**Comment 1. What is being minimised, and what "cone" means.**
The magnetisation of the pillar is taken as uniform, with fixed magnitude $M_s$ and polar angle $\theta\in[0,\pi]$ from the pillar axis $z$, which is also the film normal. No field is applied. Up to a constant, the energy per volume is

$$E(\theta)=K_1\sin^2\theta+K_2\sin^4\theta ,$$

with real $K_1$ and $K_2$, and with the shape term inside $K_1$. The ground state is the set of angles at which $E$ is smallest. It is called

- an easy axis if this set is $\theta=0,\pi$,
- an easy plane if it is $\theta=\pi/2$,
- an easy cone if every angle in it satisfies $0<\sin^2\theta<1$.

The claim is that the ground state is a cone if and only if

$$K_1<0\quad\text{and}\quad K_2>-\tfrac12K_1 ,$$

and that the cone then has

$$\sin^2\theta_c=-\frac{K_1}{2K_2}.$$

**Comment 2. Why one may minimise over $s=\sin^2\theta$.**
As $\theta$ runs over $[0,\pi]$, $s$ takes every value in $[0,1]$ and no other. So the smallest value of $E(\theta)$ equals the smallest value of

$$f(s)=K_1s+K_2s^2,\qquad 0\le s\le1 .$$

The interval matters as much as the function. A minimum of $f$ on a closed interval can sit at an end without $f'$ vanishing there. In the variable $\theta$ the same fact looks different:

$$\frac{dE}{d\theta}=\sin2\theta\,\left(K_1+2K_2\sin^2\theta\right).$$

The factor $\sin2\theta$ makes $\theta=0,\pi/2,\pi$ stationary for all $K_1,K_2$. Setting the bracket to zero therefore yields a candidate, and its energy still has to be compared with the energies at the ends.

**Comment 3. The conditions are sufficient.**
Let $K_1<0$ and $K_2>-K_1/2$. Since $-K_1/2>0$, it follows that $K_2>0$; this need not be demanded separately. Put $s_0=-K_1/(2K_2)$ and complete the square:

$$f(s)=K_2(s-s_0)^2-\frac{K_1^2}{4K_2}.$$

With $K_2>0$ the first term is non-negative and vanishes at $s=s_0$ alone. The two inequalities place this point inside the interval:

- $K_1<0$ and $K_2>0$ give $s_0>0$;
- $2K_2>-K_1$ gives $s_0<1$.

So $s_0$ is the single minimiser of $f$ on $[0,1]$. The ground state is a cone, and $\sin^2\theta_c=s_0$.

**Comment 4. The conditions are necessary.**
Suppose at least one of them fails. There are two cases.

*Case $K_2>0$.* The completed square still holds. If $K_1\ge0$, then $s_0\le0$, and $(s-s_0)^2$ is smallest on $[0,1]$ at $s=0$: an easy axis. If $K_1<0$ but $K_2\le-K_1/2$, then $s_0\ge1$, and the smallest value is at $s=1$: an easy plane.

*Case $K_2\le0$.* For $0\le s\le1$,

$$f(s)-\left[(1-s)f(0)+s f(1)\right]=K_2(s^2-s)=-K_2\,s(1-s)\ge0 .$$

The bracket is a weighted mean of the two end values, so it is at least as large as the smaller of them. Hence an end of the interval belongs to the set of minimisers, and by the definition in Comment 1 the ground state is no cone. This includes $K_1=K_2=0$, where all directions have the same energy.

Both directions of the "if and only if" are now proved. The inequalities are strict because equality moves $s_0$ to an end: $K_1=0$ with $K_2>0$ gives the axis, and $K_2=-K_1/2>0$ gives the plane.

**Comment 5. The same formula can describe a maximum.**
The second derivatives at the special directions are

$$E''(0)=2K_1,\qquad E''(\pi/2)=-2(K_1+2K_2).$$

At an interior stationary angle, $K_1=-2K_2\sin^2\theta_c$, and substitution gives

$$E''(\theta_c)=2K_2\sin^2 2\theta_c .$$

The interior angle exists when $0<-K_1/(2K_2)<1$, which happens for either sign of $K_2$:

- For $K_2>0$ this means $K_1<0$ and $K_1+2K_2>0$. Axis and plane are both unstable, and the interior angle is the minimum.
- For $K_2<0$ it means $K_1>0$ and $K_1+2K_2<0$. Axis and plane are both local minima, and the interior angle is the maximum between them.

In the second case $f(1)-f(0)=K_1+K_2$ decides which local minimum is the ground state. The angle formula without the inequalities would report the top of a barrier as an equilibrium direction.

**Comment 6. There are two cones, with a barrier between them.**
The equation $\sin^2\theta=s_0$ has the solutions $\theta_c=\arcsin\sqrt{s_0}$ and $\pi-\theta_c$. They have equal energy and opposite $m_z=\cos\theta$. From the completed square, the axis and the plane lie above the cone by

$$E(0)-E(\theta_c)=\frac{K_1^2}{4K_2},\qquad E(\pi/2)-E(\theta_c)=\frac{(K_1+2K_2)^2}{4K_2}.$$

A continuous uniform rotation from one cone to the other must pass $\theta=\pi/2$, so it climbs at least the second height. A rotation at fixed azimuth climbs no more than that, because for $\theta_c\le\theta\le\pi/2$

$$\frac{dE}{d\theta}=2K_2\sin2\theta\,(\sin^2\theta-s_0)\ge0 ,$$

and the other half of the path is its mirror image. For a pillar of volume $V$ the barrier for uniform reversal of $m_z$ is therefore

$$E_b=V\,\frac{(K_1+2K_2)^2}{4K_2}.$$

**Comment 7. Check which expansion is meant.**
With $c=\cos^2\theta$ and $s=1-c$,

$$E=K_1+K_2-(K_1+2K_2)\,c+K_2c^2 .$$

The coefficient of $\cos^2\theta$ is $-(K_1+2K_2)$, not $-K_1$. Constants quoted for a cosine expansion have to be converted before they enter the inequalities of Comment 1.

**Comment 8. How the shape term enters $K_1$.**
For a uniformly magnetised body the magnetostatic energy is a quadratic form in the magnetisation,

$$U=\frac{\mu_0V}{2}\sum_{ij}M_iN_{ij}M_j,\qquad
N_{ij}=-\frac1V\int_V d^3r\;\partial_i\partial_j\int_V\frac{d^3r'}{4\pi|\mathbf r-\mathbf r'|}.$$

The trace follows from $-\nabla^2\left(1/4\pi|\mathbf r-\mathbf r'|\right)=\delta(\mathbf r-\mathbf r')$: the double integral becomes $V$, so $\sum_iN_{ii}=1$. For a circular cylinder, rotation about $z$ and reflection $z\to-z$ make the tensor diagonal with $N_x=N_y$. Hence $N_x=(1-N_z)/2$, and

$$\frac UV=\frac{\mu_0M_s^2}{2}\left(N_z\cos^2\theta+N_x\sin^2\theta\right)
=\text{const}-\frac{\mu_0M_s^2}{2}(N_z-N_x)\sin^2\theta .$$

There is no $\sin^4\theta$ term, so shape changes $K_1$ and leaves $K_2$ alone. Let the interfaces of a film of thickness $t$ contribute $K_i\sin^2\theta$ per area, with $K_i>0$, and let there be no other second-order anisotropy. With $N_z-N_x=(3N_z-1)/2$,

$$K_1=\frac{K_i}{t}-\frac{\mu_0M_s^2}{4}\,(3N_z-1).$$

**Comment 9. The demagnetising factor of the pillar.**
Magnetise the cylinder of diameter $D$ along $z$. Its surface charges are $+M_s$ on the top disc and $-M_s$ on the bottom disc; the side wall carries none. The self-energies of the two discs and their mutual energy add up to

$$U=\frac{\mu_0M_s^2}{4\pi}\iint\left[\frac1\rho-\frac1{\sqrt{\rho^2+t^2}}\right]d^2r\,d^2r',\qquad \rho=|\mathbf r-\mathbf r'| ,$$

with both points running over one disc. A displacement of length $\rho=Dx$ occurs with a weight equal to the overlap area of two discs shifted by $\rho$. This area consists of two circular segments and equals

$$C=\frac{D^2}{2}g(x),\qquad g(x)=\arccos x-x\sqrt{1-x^2}.$$

Replace the double integral by $\int_0^D 2\pi\rho\,C\,[\dots]\,d\rho$, equate $U$ to $\tfrac12\mu_0M_s^2N_zV$ with $V=\pi D^2t/4$, and write $p=D/t$:

$$N_z=\frac{2p}{\pi}\int_0^1g(x)\left[1-\frac{px}{\sqrt{1+p^2x^2}}\right]dx .$$

Now integrate by parts. The bracket is the derivative of $-h(px)/p$ with $h(a)=\sqrt{1+a^2}-a$. Moreover $g'(x)=-2\sqrt{1-x^2}$, $g(0)=\pi/2$, $g(1)=0$ and $h(0)=1$. The result is

$$N_z(p)=1-\frac4\pi\int_0^1\sqrt{1-x^2}\;h(px)\,dx .$$

**Comment 10. Why a wider pillar has a smaller $K_1$.**
Since $h(a)=1/(\sqrt{1+a^2}+a)$, $h$ falls strictly from 1 to 0 as $a$ grows from 0 to infinity. So $N_z$ rises strictly with $p=D/t$. Its limits are 0 for $p\to0$, because $\int_0^1\sqrt{1-x^2}\,dx=\pi/4$, and 1 for $p\to\infty$. At fixed $t$, $K_i$ and $M_s$, therefore, $K_1$ falls strictly with $D$, from $K_i/t+\mu_0M_s^2/4$ towards $K_i/t-\mu_0M_s^2/2$.

Let $K_2>0$ be independent of $D$. The cone condition $-2K_2<K_1<0$ then becomes a window of diameters. If

$$\frac{K_i}{t}+2K_2<\frac{\mu_0M_s^2}{2},$$

both edges are finite. They follow from inverting $N_z(D/t)$ at

$$N_z=\frac13\left(1+\frac{4K_i}{\mu_0M_s^2t}\right)\ \text{(lower edge)},\qquad
N_z=\frac13\left(1+\frac{4(K_i/t+2K_2)}{\mu_0M_s^2}\right)\ \text{(upper edge)}.$$

Below and at the lower edge the ground state is the axis, between the edges it is the cone, and at and above the upper edge it is the plane.

**Comment 11. A closed form for evaluation.**
Define the complete elliptic integrals with parameter $m$ by

$$\mathcal K=\int_0^{\pi/2}\frac{d\varphi}{\Delta},\qquad \mathcal E=\int_0^{\pi/2}\Delta\,d\varphi,\qquad \Delta=\sqrt{1-m\sin^2\varphi}.$$

In the integral for $N_z$, the part $px$ of $h$ contributes $\int_0^1 px\sqrt{1-x^2}\,dx=p/3$. In the square-root part put $x=\cos\varphi$ and $m=p^2/(1+p^2)$, which turns it into $\sqrt{1+p^2}\,J$ with $J=\int_0^{\pi/2}\sin^2\varphi\,\Delta\,d\varphi$.

To find $J$, integrate the derivative of $\sin\varphi\cos\varphi\,\Delta$ from 0 to $\pi/2$. The boundary values vanish, so

$$0=\int_0^{\pi/2}\left[(1-2\sin^2\varphi)\Delta-\frac{m\sin^2\varphi\cos^2\varphi}{\Delta}\right]d\varphi .$$

Using $m\sin^2\varphi=1-\Delta^2$ and $m\cos^2\varphi=m-1+\Delta^2$, this becomes

$$0=(\mathcal E-2J)-\frac{(m-1)\mathcal K+\mathcal E}{m}+(\mathcal E-J)
\;\Rightarrow\;
J=\frac{(2m-1)\mathcal E+(1-m)\mathcal K}{3m}.$$

Inserting $m$ gives

$$N_z=1+\frac{4p}{3\pi}-\frac{4\sqrt{1+p^2}}{3\pi p^2}\left[(p^2-1)\,\mathcal E(m)+\mathcal K(m)\right].$$

**Comment 12. Numerical illustration: one film, three ground states.**
Take a model CoFeB free layer of thickness $t=$ 1.5 nm, patterned into circular pillars. The material parameters are assumed: $M_s=$ 1.2 × 10⁶ A/m, $K_i=$ 1.1 × 10⁻³ J/m² and $K_2=$ 5 × 10⁴ J/m³, all independent of diameter. The results belong to this model.

The interface term is $K_i/t=$ 7.333 × 10⁵ J/m³, and $\mu_0M_s^2/4=$ 4.524 × 10⁵ J/m³. The formulas of Comments 11 and 8 give:

| $D$ (nm) | $N_z$ | $K_1$ (J/m³) | $K_1+2K_2$ (J/m³) | Ground state |
|---|---|---|---|---|
| 20 | 0.83386 | 5.40 × 10⁴ | 1.54 × 10⁵ | easy axis |
| 40 | 0.90043 | −3.63 × 10⁴ | 6.37 × 10⁴ | easy cone |
| 160 | 0.96684 | −1.26 × 10⁵ | −2.64 × 10⁴ | easy plane |

For the middle pillar $K_1<0$ and $K_1+2K_2>0$, so both cone conditions hold, and

$$\sin^2\theta_c=-\frac{K_1}{2K_2}$$

equals 0.363. The cone angle is $\theta_c=$ 37.1 degrees from the pillar axis, together with its mirror image about the film plane.

The anisotropy energy densities $K_1$ and $K_1+2K_2$ are plotted against the pillar diameter $D$, with $t=$ 1.5 nm, $M_s=$ 1.2 × 10⁶ A/m, $K_i=$ 1.1 × 10⁻³ J/m² and $K_2=$ 5 × 10⁴ J/m³ held fixed. Both fall as the pillar widens, and $K_1$ crosses zero first. The easy cone occupies the window between the two crossings, where $K_1$ is already negative and $K_1+2K_2$ is still positive.

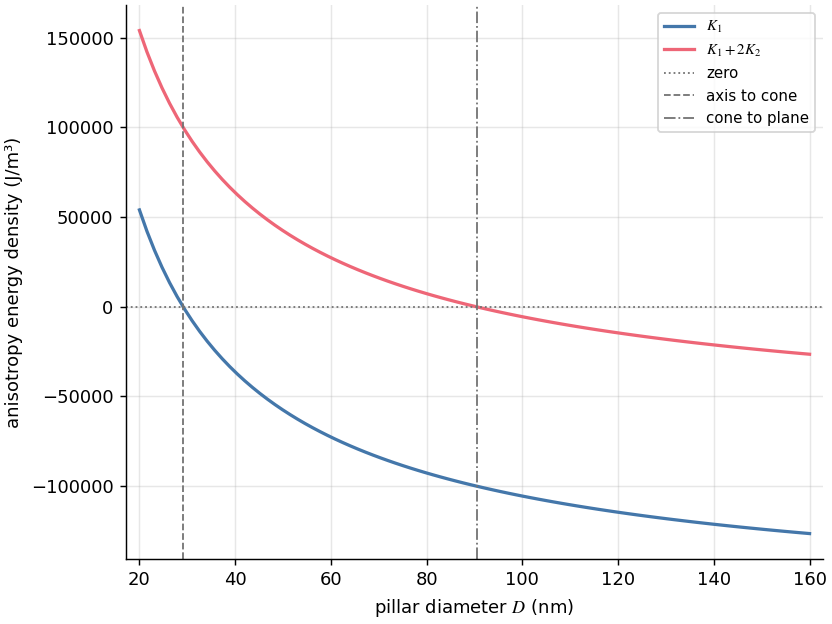

Inverting $N_z(D/t)$ at the two edge values of Comment 10 puts the cone window between $D=$ 29.1 nm and $D=$ 90.4 nm.

The barrier of Comment 6 for the middle pillar is $E_b=$ 3.82 × 10⁻²⁰ J. At 300 K this is 9.23 times $k_BT$, for uniform reversal between the two cones.